\section*{Background stress in a dense array of vias}

A via that expands more than the matrix around it is squeezed by that matrix. In a dense array the matrix belonging to each via is limited, so it restrains the via less and carries an additional stress. The derivation below finds the stress of an isolated via, cuts a finite cell out of that solution, and removes the loads left on the cut. What has to be added is a uniform stress, the background stress of the array.

\subsection*{1. Model and conventions}

Cylindrical coordinates $r,\theta,z$ are used, with $z$ along the via axis. Tensile stress is positive. The premises are as follows.

\begin{enumerate}
\item Each via and its share of the matrix form a concentric cell. The via fills $0\le r<a$ and the matrix fills $a<r<b$. The via fraction is
\begin{equation}
f=\frac{\pi a^2}{\pi b^2}=\frac{a^2}{b^2},\qquad 0<f<1. \label{f}
\end{equation}
\item Via and matrix are linear elastic and isotropic. They have the same Young's modulus $E>0$ and the same Poisson's ratio $\nu$, with $-1<\nu<1/2$. Strains are small.
\item The two regions are perfectly bonded and free of stress at a reference temperature.
\item The fields are axisymmetric, without torsion, and the strains do not depend on $z$. The axial strain has one value $\varepsilon_0$ over the whole cross-section.
\item The outer surface $r=b$ is free of traction, and the net axial force on the cross-section is zero.
\end{enumerate}

Let the temperature change by $\Delta T$, and let $\alpha_v$ and $\alpha_m$ be the constant expansion coefficients of via and matrix. The matrix expansion $\alpha_m\Delta T$, applied to the whole cell, is a uniform strain that needs no stress in the matrix. All strains and displacements below are measured from this expanded state. The via then has the remaining free strain
\begin{equation}
e=(\alpha_v-\alpha_m)\,\Delta T \label{e}
\end{equation}
in every direction, and the matrix has none. A positive $e$ means that the via is too large for its hole.

For a square array of pitch $p$, the cell is given the area of one array square, $\pi b^2=p^2$. Hence
\begin{equation}
b=\frac{p}{\sqrt{\pi}},\qquad f=\frac{\pi a^2}{p^2}. \label{pitch}
\end{equation}
Vias that do not touch have $p>2a$, which gives $f<\pi/4$.

\subsection*{2. What the free outer surface means}

Radial equilibrium reads
\begin{equation}
\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}=0 . \label{eq}
\end{equation}
Multiplication by $r^2$ and rearrangement give
\begin{equation}
\frac{d}{dr}\left(r^2\sigma_r\right)=r\,(\sigma_r+\sigma_\theta). \label{virial}
\end{equation}
The radial stress is continuous at $r=a$ and finite at $r=0$. Integration from $0$ to $b$ therefore gives the mean in-plane stress of the cell:
\begin{equation}
\frac{1}{\pi b^2}\int_0^b\frac{\sigma_r+\sigma_\theta}{2}\,2\pi r\,dr=\sigma_r(b). \label{mean}
\end{equation}
A free outer surface thus makes the mean in-plane stress zero. The cell represents an array that carries no net load in the plane, and by premise 5 it carries none along the vias either.

\subsection*{3. The general radial displacement}

Let $u(r)$ be the radial displacement. The strains are
\begin{equation}
\varepsilon_r=\frac{du}{dr},\qquad \varepsilon_\theta=\frac{u}{r},\qquad \varepsilon_z=\varepsilon_0 .
\end{equation}
Let $e_*$ stand for $e$ in the via and for $0$ in the matrix. Hooke's law, with the free strain subtracted, is
\begin{equation}
\sigma_i=\lambda(\varepsilon_r+\varepsilon_\theta+\varepsilon_z-3e_*)+2\mu(\varepsilon_i-e_*),\qquad i=r,\theta,z, \label{hooke}
\end{equation}
with the Lam\'e constants
\begin{equation}
\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)} . \label{lame}
\end{equation}
Inside each region $e_*$ and $\varepsilon_0$ are constant. Substitution of \eqref{hooke} into \eqref{eq} leaves
\begin{equation}
(\lambda+2\mu)\left(\frac{d^2u}{dr^2}+\frac1r\frac{du}{dr}-\frac{u}{r^2}\right)=0 .
\end{equation}
The factor $\lambda+2\mu$ is positive for the stated range of $\nu$. The solutions are
\begin{equation}
u=Cr+\frac{B}{r}, \label{u}
\end{equation}
with separate constants in via and matrix. In the via $B=0$, because the displacement must vanish on the axis.

\subsection*{4. The isolated via}

Now let the matrix extend to infinity and be free of stress far from the via. Far away the matrix has no strain, so $\varepsilon_0=0$ and $C=0$ in the matrix. Write $u=Ar$ in the via. Continuity at $r=a$ gives
\begin{equation}
u=\frac{Aa^2}{r}\qquad (r>a).
\end{equation}
By \eqref{hooke}, the radial stresses on the two sides of the interface are
\begin{equation}
\sigma_r(a^-)=2(\lambda+\mu)A-(3\lambda+2\mu)e,\qquad
\sigma_r(a^+)=-2\mu A .
\end{equation}
They must be equal, so
\begin{equation}
A=\frac{(3\lambda+2\mu)\,e}{2(\lambda+2\mu)}=\frac{1+\nu}{2(1-\nu)}\,e . \label{A}
\end{equation}
The second form follows from \eqref{lame}, which gives $3\lambda+2\mu=E/(1-2\nu)$ and $\lambda+2\mu=E(1-\nu)/[(1+\nu)(1-2\nu)]$.

It is convenient to define the stress
\begin{equation}
P=\frac{E\,e}{2(1-\nu)} . \label{P}
\end{equation}
The interface stress is then $-2\mu A=-P$. Since $u=Ar$ makes the radial and hoop strains equal and uniform, both in-plane stresses in the via are $-P$ throughout. The axial strain is zero, so the inverse form of Hooke's law gives
\begin{equation}
0=\frac{\sigma_z-\nu(-2P)}{E}+e .
\end{equation}
With $Ee=2(1-\nu)P$ this yields $\sigma_z=-2\nu P-2(1-\nu)P=-2P$. The isolated via therefore has
\begin{equation}
\sigma_r=\sigma_\theta=-P,\qquad \sigma_z=-2P\qquad (r<a). \label{isovia}
\end{equation}
In the matrix, $u=Aa^2/r$ gives $\varepsilon_r=-\varepsilon_\theta$ and no volume change. Hence
\begin{equation}
\sigma_r=-P\frac{a^2}{r^2},\qquad \sigma_\theta=P\frac{a^2}{r^2},\qquad \sigma_z=0\qquad (r>a). \label{isomat}
\end{equation}

\subsection*{5. Cutting out the cell}

Mark the circle $r=b$ in the isolated solution and keep the material inside it. The retained cell is in equilibrium under the loads on its outer surface and its end sections. By \eqref{isomat} and \eqref{isovia}, these are a radial stress on the outer surface and an axial force:
\begin{equation}
\sigma_r(b)=-P\frac{a^2}{b^2}=-fP,\qquad N=-2P\,\pi a^2 . \label{loads}
\end{equation}
The array cell must carry neither. Linear elasticity permits superposition, so we add a correction field that contains no free strain and carries the opposite loads:
\begin{equation}
\sigma_r(b)=fP,\qquad N=2P\,\pi a^2=2fP\,\pi b^2 . \label{corr}
\end{equation}

\emph{The correction is uniform.} Let the correction displacement be $u=Cr$ in the via and $u=Dr+F/r$ in the matrix. Continuity of displacement and of radial stress at $r=a$ requires
\begin{equation}
C-D=\frac{F}{a^2},\qquad (\lambda+\mu)(C-D)=-\mu\frac{F}{a^2}.
\end{equation}
The second condition has this form because the moduli match: the terms in $\varepsilon_0$ are equal on both sides and cancel. Elimination of $C-D$ gives $(\lambda+2\mu)F=0$. Therefore $F=0$ and $C=D$, and the cell responds as one homogeneous bar.

A homogeneous bar with $u=Cr$ and axial strain $\varepsilon_0$ has uniform stress. The loads \eqref{corr} give
\begin{align}
2(\lambda+\mu)C+\lambda\varepsilon_0&=fP,\\
2\lambda C+(\lambda+2\mu)\varepsilon_0&=2fP .
\end{align}
The determinant of this system is $2\mu(3\lambda+2\mu)$, which is positive, so there is one solution. Its stresses can be read from the right-hand sides:
\begin{equation}
\boxed{\;\sigma_r^{\rm bg}=\sigma_\theta^{\rm bg}=fP=\frac{fEe}{2(1-\nu)},\qquad
\sigma_z^{\rm bg}=2fP=\frac{fEe}{1-\nu}\;} \label{bg}
\end{equation}
This is the background stress. It is added to the isolated field in the via and in the matrix alike.

\subsection*{6. Stresses in the array}

Adding \eqref{bg} to \eqref{isovia} gives the via stresses
\begin{equation}
\sigma_r=\sigma_\theta=-(1-f)\frac{Ee}{2(1-\nu)},\qquad
\sigma_z=-(1-f)\frac{Ee}{1-\nu}. \label{via}
\end{equation}
All three are $(1-f)$ times their isolated values. Adding \eqref{bg} to \eqref{isomat} gives the matrix stresses
\begin{equation}
\sigma_r=P\left(f-\frac{a^2}{r^2}\right),\qquad
\sigma_\theta=P\left(f+\frac{a^2}{r^2}\right),\qquad
\sigma_z=2fP . \label{mat}
\end{equation}

Three checks confirm the result.

\emph{Outer surface.} At $r=b$ we have $a^2/r^2=f$, and $\sigma_r$ vanishes.

\emph{Axial force.} The via carries $-2(1-f)P$ over the area fraction $f$, and the matrix carries $2fP$ over the fraction $1-f$. The sum is zero.

\emph{Size of the cell.} The isolated solution has no axial strain, so the axial strain of the array cell is that of the correction:
\begin{equation}
\varepsilon_0=\frac{2fP-2\nu fP}{E}=fe .
\end{equation}
The radial strain of the outer surface is the sum of an isolated part and a correction part:
\begin{equation}
\frac{u(b)}{b}=fA+\frac{(1-3\nu)fP}{E}
=fe\,\frac{(1+\nu)+(1-3\nu)}{2(1-\nu)}=fe .
\end{equation}
The cell expands equally along and across the via. Restoring the matrix expansion gives the expansion coefficient of the cell, $\alpha_m+f(\alpha_v-\alpha_m)=(1-f)\alpha_m+f\alpha_v$.

\subsection*{7. Consequences for design}

\emph{The via is relieved and the matrix is loaded.} Take $e>0$. As $f$ grows at fixed $e$, the compression of the via falls in proportion to $1-f$. At the same time the background tension that is added to the isolated matrix field, $fP$ in the plane and $2fP$ along the via, grows in proportion to $f$.

\emph{The largest matrix tension lies at the via wall.} For $e>0$ the hoop stress in \eqref{mat} falls steadily with $r$. Its extreme values are
\begin{equation}
\sigma_\theta(a)=(1+f)P,\qquad \sigma_\theta(b)=2fP . \label{wall}
\end{equation}
The axial stress equals $2fP$ everywhere in the matrix, which is less than $(1+f)P$ because $f<1$. The radial stress is nowhere positive. The greatest tension in the matrix is therefore the hoop stress at the wall, and the array raises it by the factor $1+f$ over the isolated value.

\emph{The in-plane shear at the wall does not change.} The difference $\sigma_\theta-\sigma_r$ at $r=a^+$ is $2P$ for every $f$, since an equal in-plane background cancels from it.

\emph{The von Mises stress in the via falls.} Two principal stresses in the via are equal, so its von Mises stress is $|\sigma_z-\sigma_r|=(1-f)|P|$.

\emph{The stored energy per via falls.} The elastic energy per unit length is half the integral of stress times elastic strain, and elastic strain is total strain minus free strain. The total-strain part equals half the work of the outer loads, $\frac12[2\pi b\,\sigma_r(b)u(b)+N\varepsilon_0]$, which is zero for the array cell. The free-strain part, taken over the via, leaves
\begin{equation}
W=-\frac{\pi a^2}{2}\,e\,(\sigma_r+\sigma_\theta+\sigma_z)_{\rm via}
=(1-f)\,\frac{\pi a^2Ee^2}{1-\nu}. \label{W}
\end{equation}
At fixed $a$ and $e$, the energy stored per via is reduced by the same factor $1-f$ as the via stress.

\emph{The axial condition matters.} Suppose that the cell is held at $\varepsilon_0=0$ instead of being free of net axial force. The outer surface still requires an in-plane background $fP$. Hooke's law with zero axial strain then gives the axial background
\begin{equation}
\sigma_z^{\rm bg}=\nu(fP+fP)=2\nu fP . \label{clamp}
\end{equation}
This is $\nu$ times the value in \eqref{bg}. The axial stress in the via becomes $-2(1-\nu f)P$, and the common factor $1-f$ no longer applies to it.

\subsection*{8. Illustration: aluminium vias in a glass interposer}

Consider a square array of aluminium vias with radius 15 $\mu$m and pitch 60 $\mu$m. The structure is taken as stress-free at 293 K and is heated by 50 K. By \eqref{pitch} the via fraction is $f=0.196$.

\emph{Elastic constants.} The compiled room-temperature values for aluminium are $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa (Blaschke). The via is modelled as a polycrystal with randomly oriented grains under uniform strain, which is the Voigt average. Averaging the stiffness tensor over orientations preserves its two sums $C_{iijj}$ and $C_{ijij}$. Equating the cubic and isotropic expressions gives
\begin{equation}
3C_{11}+6C_{12}=9\kappa,\qquad 3C_{11}+6C_{44}=3\kappa+10G ,
\end{equation}
where $\kappa$ is the bulk modulus and $G$ the shear modulus. Hence
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.
\end{equation}
The isotropic relations
\begin{equation}
E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}
\end{equation}
then give $E=70.7$ GPa and $\nu=0.345$. The model glass is assumed to have these same moduli, as premise 2 demands.

\emph{Misfit.} The compiled expansion coefficient of aluminium at 293 K is 23.1 ppm/K (Kaye and Laby Online, NPL), and it is held constant over the heating. The model glass has an assumed coefficient of 3 ppm/K. Equation \eqref{e} gives $e=0.1005\,\%$, and \eqref{P} gives $P=54.2$ MPa.

The stresses follow from \eqref{isovia}, \eqref{isomat}, \eqref{via} and \eqref{mat}:

\begin{center}
\begin{tabular}{lrr}
\hline
Stress in MPa & Isolated via & Array \\
\hline
Via, $\sigma_r=\sigma_\theta$ & $-54.2$ & $-43.5$ \\
Via, $\sigma_z$ & $-108$ & $-87.1$ \\
Glass at the wall, $\sigma_\theta$ & $54.2$ & $64.8$ \\
Glass, $\sigma_z$ & $0$ & $21.3$ \\
\hline
\end{tabular}
\end{center}

The background in the glass is 10.6 MPa in each in-plane direction and 21.3 MPa along the vias. Because the glass moduli and expansion are assumed, these stresses belong to the model array. In this model the array lowers every normal stress in the aluminium by 19.6 \% in magnitude, and it raises the hoop tension of the glass at the via wall by the same percentage.

The stress in the glass is plotted against the distance $r$ from the via axis, from the via wall to the edge of the cell, for a via radius of 15 $\mu$m, a pitch of 60 $\mu$m and a heating of 50 K. The background lifts the hoop and radial curves of the isolated via by the same amount at every $r$, which brings the radial stress to zero at the edge of the cell. The greatest tension is the hoop stress of the array at the via wall, and it falls to the level of the uniform axial stress at the edge.

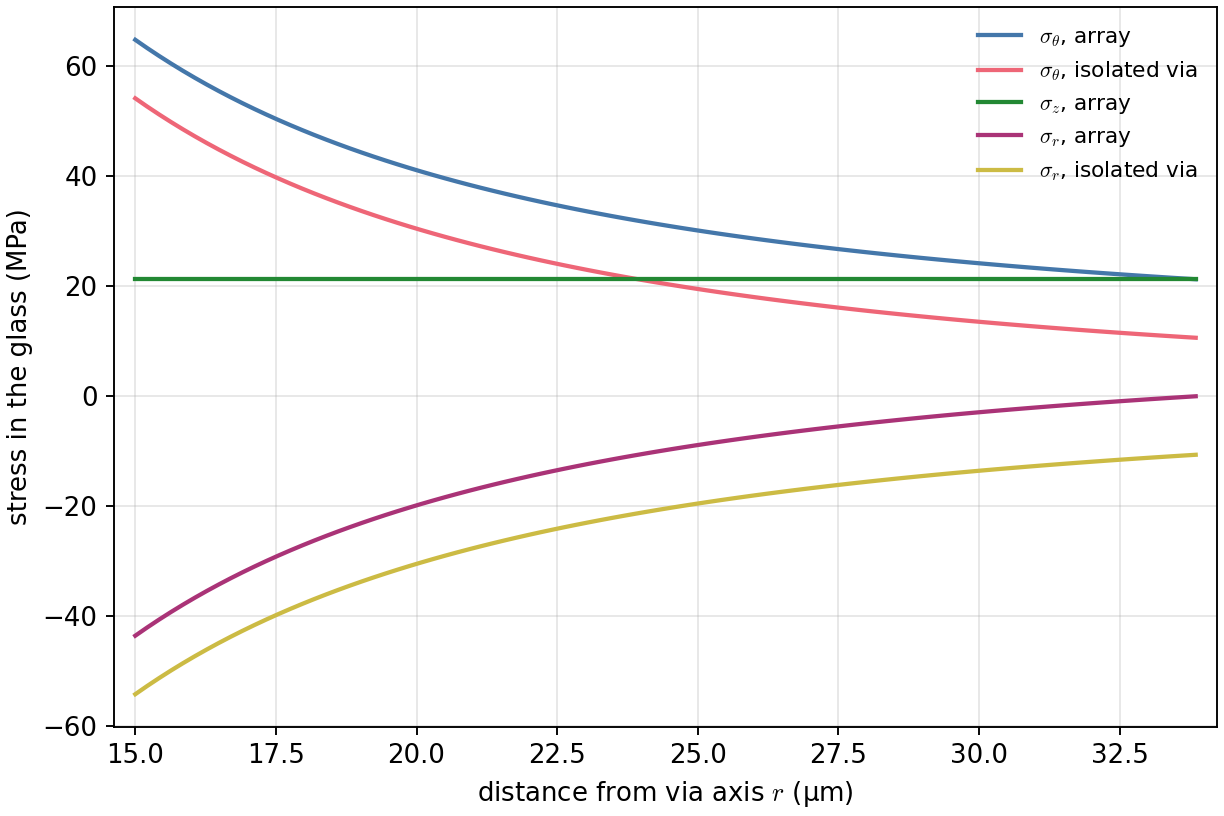

